FINITE ROWS IN THE ISOTHERM OF k-SITE MOLECULES: SOLUTION KEY

Question (20 marks)

Rigid inhibitor molecules adsorb from an ideal gas along a step edge. Each covers k consecutive sites, no site is covered twice, and there are no other interactions. For a long row the covered fraction θ obeys

Kp = (θ/k) [1 − (k−1)θ/k]^(k−1) / (1−θ)^k.

K is the equilibrium constant for one placement of a molecule on the row, so z = Kp is the statistical weight of one adsorbed molecule. Kinks cut the step edge into separate rows of M sites, and no molecule reaches across a kink.

(a) Show where the assumption of a long row enters.
(b) Derive the first correction to θ at fixed pressure.
(c) Derive the pressure change that restores the long-row coverage.
(d) Evaluate both for a model step edge with k = 3, M = 30 and Kp = 2.

Solution

(a) Where the long row enters [7 marks]

Let Ξ_M be the grand partition function of a row of M sites, with Ξ_0 = 1 and Ξ_M = 0 for negative M. The last site is either free, which leaves M−1 sites, or covered by the end of a molecule, which leaves M−k sites. For M ≥ 1, therefore,

Ξ_M = Ξ_(M−1) + z Ξ_(M−k).

Multiply by t^M and sum over M:

Σ Ξ_M t^M = 1 / (1 − t − z t^k).

The denominator has one positive zero t₀, because t + z t^k rises steadily from 0. It satisfies

z t₀^k = 1 − t₀.   (1)

Any other zero t₁ has |t₁| > t₀. Indeed, |t| ≤ t₀ gives |t + z t^k| ≤ t₀ + z t₀^k = 1, and the value 1 itself is reached there only at t = t₀. All zeros are simple: a double zero would need 1 + kz t^(k−1) = 0 together with 1 − t − z t^k = 0. For k > 1 these give t = k/(k−1), which is positive and contradicts the first condition. For k = 1 there is a single zero.

Partial fractions then give

Ξ_M = A t₀^(−M) + terms smaller by factors (t₀/t₁)^M,
A = 1 / [k − (k−1)t₀].   (2)

Hence, up to exponentially small terms,

ln Ξ_M = −M ln t₀ + ln A.   (3)

The long-row assumption enters here. The first term grows with M and the second does not, so division by M removes ln A as M → ∞ at fixed z.

To recover the stated isotherm, let n = θ/k be the number of molecules per site in the long row. Then n = −d ln t₀/d ln z, and differentiating (1) gives

n = (1 − t₀) / [k − (k−1)t₀],
t₀ = (1 − kn) / [1 − (k−1)n].

Inserting t₀ into z = (1 − t₀)/t₀^k gives

z = n [1 − (k−1)n]^(k−1) / (1 − kn)^k,   (4)

which is the stated isotherm with n = θ/k.

(b) First correction to the coverage [5 marks]

Keep ln A. Substituting t₀ into (2) gives

A = 1 − (k−1)n.

This has a direct meaning. Each molecule bridges k−1 boundaries between neighbouring sites, so A is the fraction of boundaries in a long row that no molecule bridges. A row end must be such a boundary.

The mean number of molecules is ⟨N⟩ = d ln Ξ_M/d ln z, so (3) gives

⟨N⟩ = Mn + d ln A/d ln z.

The logarithmic derivative of (4) is

d ln z/dn = 1/n − (k−1)²/[1 − (k−1)n] + k²/(1 − kn)
          = 1 / { n (1 − kn) [1 − (k−1)n] }.   (5)

Therefore

d ln A/d ln z = −(k−1)/[1 − (k−1)n] · n (1 − kn) [1 − (k−1)n]
              = −(k−1) n (1 − kn).

Multiplication of ⟨N⟩ by k/M gives the covered fraction of the finite row:

θ_M = θ − (k−1) θ(1−θ)/M.   (6)

Here θ is the long-row coverage at the same Kp. The terms left out of (6) decay exponentially with M at fixed z, so there is no term in 1/M².

Consequences: the correction vanishes for k = 1. For k > 1 it lowers the coverage, most strongly at θ = 1/2. The free fraction 1−θ grows by the relative amount (k−1)θ/M.

(c) Pressure needed to restore the coverage [3 marks]

Let p give coverage θ in the long row, and let p_M give the same coverage in the finite row at the same temperature. From (5),

dθ/d ln p = θ(1−θ) [1 − (k−1)θ/k].

To first order in 1/M, the gain from the higher pressure must cancel the loss in (6):

ln(p_M/p) = (k−1) / { M [1 − (k−1)θ/k] }.   (7)

The factor θ(1−θ) has cancelled. The pressure correction therefore does not vanish at low coverage, where it tends to (k−1)/M, and it increases with θ.

(d) Three-site inhibitors on the model step edge [5 marks]

With k = 3 and Kp = 2, equation (1) gives t₀ = 0.5898. The long-row coverage is

θ = 0.6760.

Equation (6) with M = 30 gives

θ_M − θ = -0.0146,
θ_M = 0.6614.

The coverage falls by 2.2 % of its value, while the free fraction, which the inhibitor is meant to close, grows by 4.5 % of its value.

Check by direct counting. N molecules and M−kN free sites can be put in order in C(M−(k−1)N, N) ways, where C is the binomial coefficient. Thus

Ξ_M = Σ_N C(M−(k−1)N, N) z^N.

Differentiating this finite sum gives θ_M = 0.6614. The correction it yields agrees with (6) to within one part in a thousand.

The size of the omitted terms confirms this. For k = 3 the two other zeros form a complex-conjugate pair, and the product of all three zeros is 1/z. Hence (t₀/|t₁|)² = z t₀³ = 1 − t₀, and the omitted terms in Ξ_M carry the factor

(1 − t₀)^(M/2) = 1.6 × 10⁻⁶.

Equation (6), the first correction of part (b), is plotted against the long-row coverage θ for k = 3 and M = 30, together with θ_M − θ from the finite sum at the same Kp. The two curves coincide at low and moderate coverage, including the coverage of part (d), and the loss is largest at θ = 1/2. Close to full coverage t₀ tends to 0, the omitted terms are no longer small, and the finite sum departs from (6) and even changes sign.

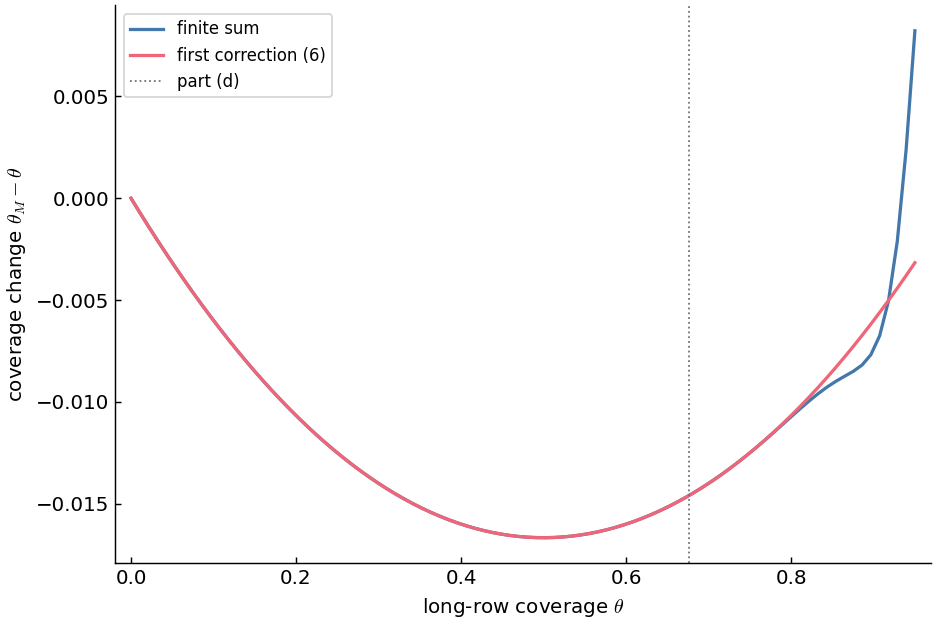

For the pressure, (7) gives ln(p_M/p) = 0.121. Solving the finite sum for the pressure at which θ_M equals the long-row θ gives 0.121, a pressure increase of 12.9 %.

Answer: in this model the long-row isotherm overstates the coverage by 0.0146 at fixed pressure, and it understates the pressure needed for a coverage of 0.6760 by a factor of 1.13.